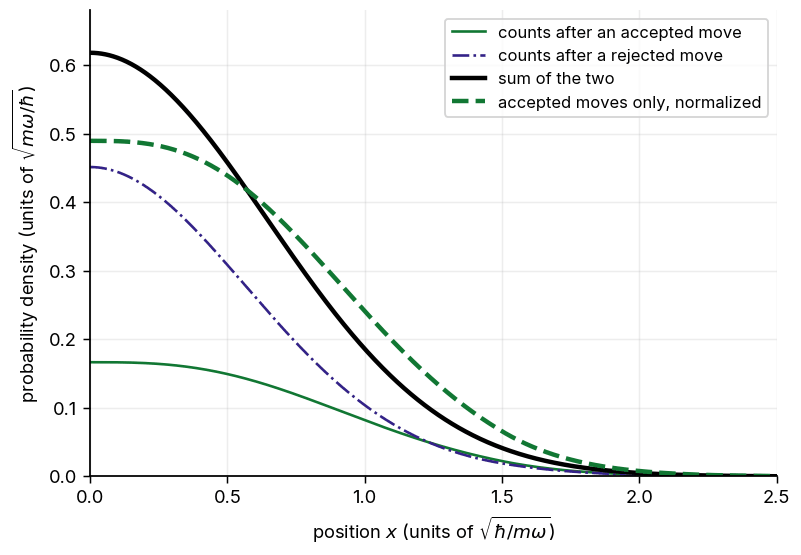

**Problem.** A variational Monte Carlo run samples $\rho=\psi^2/\int\psi^2dx$ for the harmonic oscillator with the trial function $\psi=e^{-0.6x^2}$ ($\hbar=m=\omega=1$). Metropolis proposals are uniform within $\pm3$ of the current position. The curves are the exact long-run densities, symmetric in $x$. Find the local and mean acceptance, and the sign of the energy error if counts after rejections are discarded.

**Solution.**

*1. Thin green: arrivals.* In equilibrium, accepted arrivals at $x$ balance accepted departures. The curve is therefore $\rho(x)a(x)$, where $a(x)$ is the probability that a move proposed at $x$ is accepted.

*2. Dash-dotted: waiting.* Rejections add $\rho(1-a)$. Where the two thin curves cross, $a=\tfrac12$, and each arrival is counted twice on average. Read off that position; closer to the centre, walkers wait longer.

*3. Black: the target.* The sum is $\rho$, so thin green divided by black gives the local acceptance. At the centre,
$$a(0)\approx\frac{0.17}{0.62}\approx0.27,$$
or nearly four counts per arrival.

*4. Dashed green: arrivals alone, normalized.* This curve is $\rho a/\langle a\rangle$, with $\langle a\rangle$ the mean acceptance over $\rho$. Comparing the two green curves at $x=0$,
$$\langle a\rangle\approx\frac{0.17}{0.49}\approx0.35.$$
The thick curves must cross where $a(x)=\langle a\rangle$. Check it: at that crossing, divide the thin green height by the black one.

*5. The energy.* Outside the thick crossing, dashed lies above black, so discarding rejections makes $\langle x^2\rangle$ too large. The local energy is
$$E_L=\frac{H\psi}{\psi}=0.6-0.22\,x^2,$$
so the mean energy is too low. Integration gives 0.482 instead of 0.508, which is even below the exact ground-state energy, 0.5. The variational bound is intact: it applies to averages over $\psi^2$, and the dashed curve is another density.

The sign belongs to this step length. With proposals within $\pm0.5$, acceptance favours the centre overall, and the same omission gives 0.516, too high.